# Constant-field scaling of $f_{\max}$ and the finger-width rule

**Statement.** Divide every length and every voltage of a silicon field-effect transistor by $k>1$, and keep the resistivity of the gate conductor and the number of gate fingers. Then

$$f_T\to k\,f_T,\qquad f_{\max}\to \sqrt{k}\,f_{\max},$$

where $f_{\max}$ is limited by gate resistance, taken at its low-frequency value. If the finger width is divided by $k^{3/2}$ instead of $k$, with everything else as before, then $f_{\max}\to k f_{\max}$.

**Conventions.** Phasors vary as $e^{j\omega t}$ with $\omega=2\pi f$. The transistor has $n$ parallel fingers of width $W$ and gate length $L$, each contacted at one end. The gate conductor has resistivity $\rho$ and thickness $t$. Per unit width, a finger has transconductance $g'$, total gate capacitance $c'$ and gate–drain capacitance $c'_{gd}$; the rest, $c'_{gs}=c'-c'_{gd}$, lies between gate and source. The totals are $g_m=nWg'$, $C=nWc'$, $C_{gd}=nWc'_{gd}$ and $C_{gs}=C-C_{gd}$. The transition frequency is defined as $f_T=g_m/(2\pi C)$, and $f_{\max}$ is the frequency at which Mason's unilateral gain $U$ equals 1.

**Premises.** Carriers move by drift, with a velocity set by the local field. The fingers are uniform along their width. The gate conductor is the one dissipative element added to the intrinsic transistor, whose output conductance is zero. Source, drain and substrate resistances are zero.

## Problem 1: The intrinsic transistor

**Show that** constant-field scaling gives $g'\to kg'$, $c'\to c'$, $c'_{gd}\to c'_{gd}$ and $f_T\to kf_T$.

**Solution.** Let all lengths and all boundary potentials, built-in ones included, be divided by $k$. Let the doping and the carrier densities at the contacts be multiplied by $k$, and keep the permittivities. If $\varphi(\mathbf r)$ is the original potential, the scaled device has

$$\varphi_k(\mathbf r)=\frac{\varphi(k\mathbf r)}{k},\qquad \mathbf E_k(\mathbf r)=\mathbf E(k\mathbf r).$$

The field keeps its values. Its divergence is multiplied by $k$, so Poisson's equation requires a charge density $k$ times larger, which the scaled doping and carriers supply. The drift velocity depends on the field and is unchanged. The scaled current density is therefore $k$ times the original one at the corresponding point, and it still satisfies steady-state continuity.

Current is current density times area, and charge is charge density times volume:

$$I_k(V/k)=k\cdot\frac{1}{k^2}\,I(V)=\frac{I(V)}{k},\qquad Q_k(V/k)=k\cdot\frac1{k^3}\,Q(V)=\frac{Q(V)}{k^2}.$$

Differentiation with respect to the scaled voltage multiplies each by $k$. Hence $g_m\to g_m$, while every capacitance is divided by $k$. The width is also divided by $k$, so division by width gives $g'\to kg'$, $c'\to c'$ and $c'_{gd}\to c'_{gd}$. Finally

$$f_T=\frac{g'}{2\pi c'}\to kf_T .$$

The width cancels in $f_T$, so a later change of $W$ leaves this result intact.

A concrete case is the drift law

$$I=\frac{\mu\varepsilon W V^2}{2t_{ox}L\,[1+V/(E_cL)]},$$

with gate overdrive $V$, mobility $\mu$, critical field $E_c$, and oxide permittivity $\varepsilon$ and thickness $t_{ox}$. Its derivative $\partial I/\partial V$ is unchanged when $W,L,t_{ox},V$ are all divided by $k$.

## Problem 2: The resistance of a gate finger

**Show that** the distributed gate acts as a series impedance whose real part is

$$R_g=\frac{rW}{n}\,\eta(x),\qquad r=\frac{\rho}{Lt},\qquad x=\omega rc'W^2,$$

$$\eta(x)=\frac{\sinh a-\sin a}{a(\cosh a-\cos a)},\qquad a=\sqrt{2x},$$

and that $R_g\to \rho W/(3nLt)$ as $x\to0$.

**Solution.** Let $y$ run along one finger from the contact at $0$ to the open end at $W$. With gate voltage $v(y)$, gate-line current $i(y)$ and uniform drain voltage $v_d$,

$$\frac{dv}{dy}=-ri,\qquad \frac{di}{dy}=-j\omega\,(c'v-c'_{gd}v_d).$$

Let $I_1=i(0)$, and let $\bar v$ be the mean of $v$ over the finger. Since $i(W)=0$, integration of the second equation gives $I_1=j\omega W(c'\bar v-c'_{gd}v_d)$. The drain current is also linear in $v$, so it too depends on $v$ through $\bar v$. The finger is therefore a lumped transistor driven by $\bar v$, with an impedance $z=[v(0)-\bar v]/I_1$ in series with its gate.

To find $z$, set $u=v-(c'_{gd}/c')v_d$ and $s^2=j\omega rc'W^2=jx$. Then $u''=s^2u/W^2$, and the open end selects

$$u=A\cosh[s(1-y/W)],\qquad I_1=\frac{As\sinh s}{rW},\qquad \bar u=\frac{A\sinh s}{s}.$$

Since $v(0)-\bar v=u(0)-\bar u$,

$$z=rW\left(\frac{\coth s}{s}-\frac1{s^2}\right).$$

The term $1/s^2=-j/x$ is imaginary. With $s=(1+j)a/2$,

$$\coth s=\frac{\sinh a-j\sin a}{\cosh a-\cos a},$$

and the real part of $\coth s/s$ is $\eta(x)$. The $n$ fingers are in parallel, which divides the series impedance by $n$.

For small $s$, $\coth s=1/s+s/3+O(s^3)$. Hence $z\to rW/3$ and $\eta(0)=1/3$.

## Problem 3: From gate resistance to $f_{\max}$

**Show that** a series gate impedance $R_g+jX_g$ gives

$$U=\frac{f_T}{8\pi f^2R_gC_{gd}},\qquad\text{and, for constant }R_g,\qquad f_{\max}=\sqrt{\frac{f_T}{8\pi R_gC_{gd}}}.$$

**Solution.** Take the gate as port 1, the drain as port 2 and the source as common terminal. The intrinsic admittance matrix is

$$Y=\begin{pmatrix} j\omega C & -j\omega C_{gd}\\ g_m-j\omega C_{gd} & j\omega C_{gd}\end{pmatrix}.$$

Its determinant is $j\omega C_{gd}S$ with $S=g_m+j\omega C_{gs}$. Inversion and addition of the gate impedance give

$$z_{11}=R_g+jX_g+\frac1S,\qquad z_{12}=\frac1S,$$

$$z_{21}=\frac1S\left(1+\frac{jg_m}{\omega C_{gd}}\right),\qquad z_{22}=\frac{C}{C_{gd}S}.$$

Mason's gain is

$$U=\frac{|z_{21}-z_{12}|^2}{4(\operatorname{Re}z_{11}\operatorname{Re}z_{22}-\operatorname{Re}z_{12}\operatorname{Re}z_{21})}.$$

The real parts needed are

$$\operatorname{Re}z_{12}=\frac{g_m}{|S|^2},\qquad \operatorname{Re}z_{21}=\operatorname{Re}z_{22}=\frac{g_mC}{C_{gd}|S|^2}.$$

The intrinsic contributions to the denominator cancel, which leaves $4R_gg_mC/(C_{gd}|S|^2)$. The numerator is $g_m^2/(\omega^2C_{gd}^2|S|^2)$. Therefore

$$U=\frac{g_m}{4\omega^2R_gCC_{gd}}=\frac{f_T}{8\pi f^2R_gC_{gd}}.$$

The reactance $X_g$ has dropped out. For constant $R_g$, setting $U=1$ gives the stated $f_{\max}$.

## Problem 4: The square-root law

**Show that**, with the low-frequency resistance $R_g=\rho W/(3nLt)$,

$$f_{\max}=\frac1W\sqrt{\frac{3g'Lt}{16\pi^2\rho\,c'c'_{gd}}},$$

and that division of all dimensions and voltages by $k$ multiplies this frequency by $\sqrt k$.

**Solution.** The product in Problem 3 is

$$R_gC_{gd}=\frac{\rho W}{3nLt}\,nWc'_{gd}=\frac{\rho W^2c'_{gd}}{3Lt}.$$

The finger count cancels. Substitution with $f_T=g'/(2\pi c')$ gives the formula.

Under the full shrink the factors are:

| Quantity | Factor |
|---|---|
| $g'$ | $k$ |
| $c'$, $c'_{gd}$, $\rho$ | $1$ |
| $Lt$ | $k^{-2}$ |
| $W$ | $k^{-1}$ |
| $R_g$ at fixed $n$ | $k$ |
| $C_{gd}$ at fixed $n$ | $k^{-1}$ |
| $R_gC_{gd}$ | $1$ |

The time constant $R_gC_{gd}$ stays fixed while $f_T$ rises by $k$. Since $f_{\max}^2\propto f_T/(R_gC_{gd})$, the factor for $f_{\max}$ is $\sqrt k$.

## Problem 5: The finger-width rule

**Show that** $W\to Wk^{-3/2}$ restores $f_{\max}\to kf_{\max}$, and that the rule also holds with the frequency-dependent resistance of Problem 2. Find the corresponding rule when the gate conductor keeps its thickness.

**Solution.** Let $W\to Wk^{-p}$ and $t\to tk^{-q}$, with the other quantities scaled as before. The formula of Problem 4 acquires the factor

$$k^{p}\sqrt{k\cdot k^{-1}\cdot k^{-q}}=k^{\,p-q/2}.$$

Proportionality to $k$ requires $p=1+q/2$. A conductor that thins with the other dimensions has $q=1$, hence $p=3/2$. A conductor of fixed thickness has $q=0$, hence $p=1$: its sheet resistance $\rho/t$ is fixed, and the ordinary shrink of the finger suffices.

For the distributed gate, define

$$F=\frac{f_{\max}}{f_T},\qquad b=\frac{c'_{gd}}{c'},\qquad \theta=2\pi f_Trc'W^2 .$$

With $R_gC_{gd}=rW^2c'_{gd}\,\eta(x)$ and $x=F\theta$, the condition $U=1$ becomes

$$4b\,\theta F^2\,\eta(F\theta)=1 .$$

Scaling leaves $b$ unchanged. For $q=1$, $r$ rises by $k^2$ and $f_T$ by $k$, so $\theta$ acquires the factor $k^{3-2p}$. At $p=3/2$ the equation is the same before and after scaling, and so is each root $F$. Thus $f_{\max}=Ff_T$ rises by $k$ without the low-frequency approximation.

## Problem 6: From 250 nm to 130 nm with silicided gates

A model transistor with silicided polysilicon gates has $L=$ 250 nm. Its other parameters are assumed:

- supply voltage 2.5 V;
- $n=$ 10 fingers of width $W=$ 10 µm;
- silicide thickness $t=$ 50 nm and resistivity $\rho=$ 200 Ω nm, with the silicide as the sole lateral conductor of the gate;
- $g'=$ 300 A V$^{-1}$ m$^{-1}$, $c'=$ 1.5 fF/µm and $c'_{gd}=$ 0.3 fF/µm.

**Find** $f_T$ and $f_{\max}$ after a constant-field shrink to $L=$ 130 nm, and the finger width that lets $f_{\max}$ rise as much as $f_T$.

**Solution.** The scale factor is the ratio of gate lengths, $k=$ 1.92. The supply becomes 1.30 V and the silicide thickness 26 nm. At fixed resistivity the sheet resistance rises from 4 Ω to 7.69 Ω per square.

The full shrink divides the finger width by $k$; the finger-width rule divides it by $k^{3/2}$. Both use 10 fingers here. The formulas of Problems 1 to 4 give the first four rows below, and the root of the equation in Problem 5 gives the last.

| Quantity | Original | Full shrink | Finger-width rule |
|---|---|---|---|
| $W$ (µm) | 10 | 5.20 | 3.75 |
| $f_T$ (GHz) | 31.8 | 61.2 | 61.2 |
| Low-frequency $R_g$ (Ω) | 5.33 | 10.3 | 7.40 |
| $f_{\max}$, low-frequency $R_g$ (GHz) | 89.0 | 123 | 171 |
| $f_{\max}$, distributed gate (GHz) | 89.5 | 125 | 172 |

With the low-frequency resistance, the full shrink multiplies $f_{\max}$ by 1.39, which is $\sqrt k$, while $f_T$ rises by 1.92. A finger width of 3.75 µm gives $f_{\max}$ the same factor as $f_T$. This finger is narrower than the fully shrunk one by the further factor $k^{-1/2}=$ 0.721.

How much $f_{\max}$ does the finger-width rule gain over the full shrink as the gate shortens? The plot follows both, with $f_T$ for comparison, from $L=$ 250 nm down to 130 nm under constant-field scaling, with the low-frequency $R_g$ and with $n=$ 10 and $\rho=$ 200 Ω nm held fixed. The two $f_{\max}$ curves start from the same value and separate steadily, until the rule leads by 48 GHz at the shortest gate.

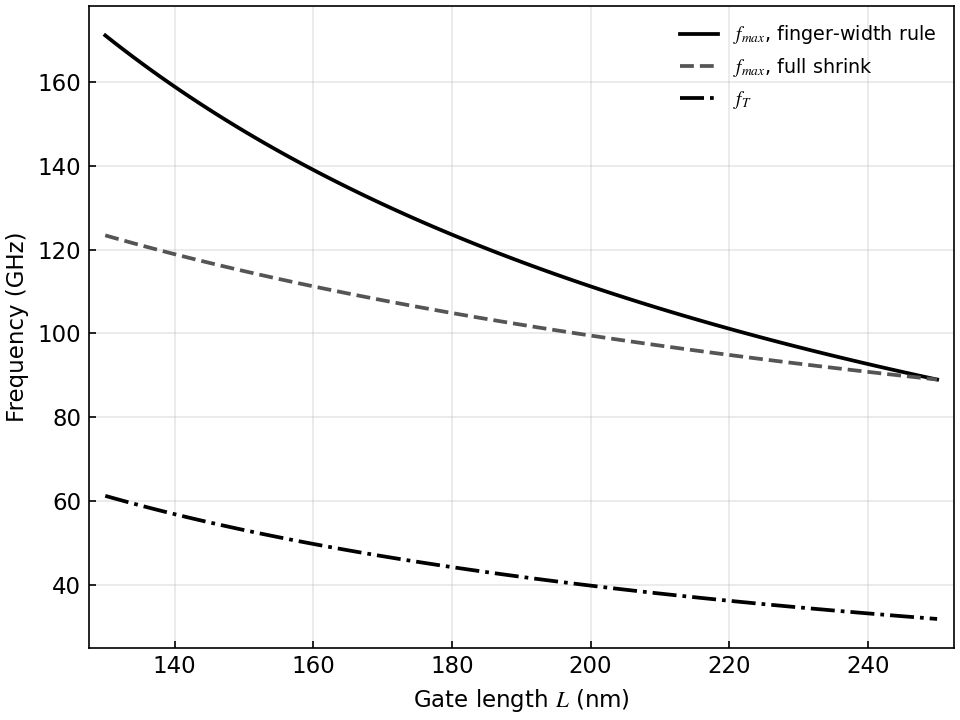

The distributed gate raises the calculated $f_{\max}$ by 0.57 percent in the original device and by 1.1 percent after the full shrink. Under the finger-width rule the percentage equals that of the original, because $\theta$ is unchanged.

At fixed $n$ the rule multiplies the total transconductance by $k\cdot k^{-3/2}=k^{-1/2}$. A finger count larger by $\sqrt k$ offsets this. Rounded to a whole number, that is 14 fingers, with a total width of 52.5 µm against 52 µm for the full shrink. Since $n$ cancels in $R_gC_{gd}$, the added fingers leave $f_{\max}$ unchanged.

If the silicide instead keeps its thickness of 50 nm, the sheet resistance stays at 4 Ω per square. A finger of 5.20 µm then gives $f_{\max}=$ 171 GHz with the low-frequency resistance, the value that the thinned silicide reaches at 3.75 µm.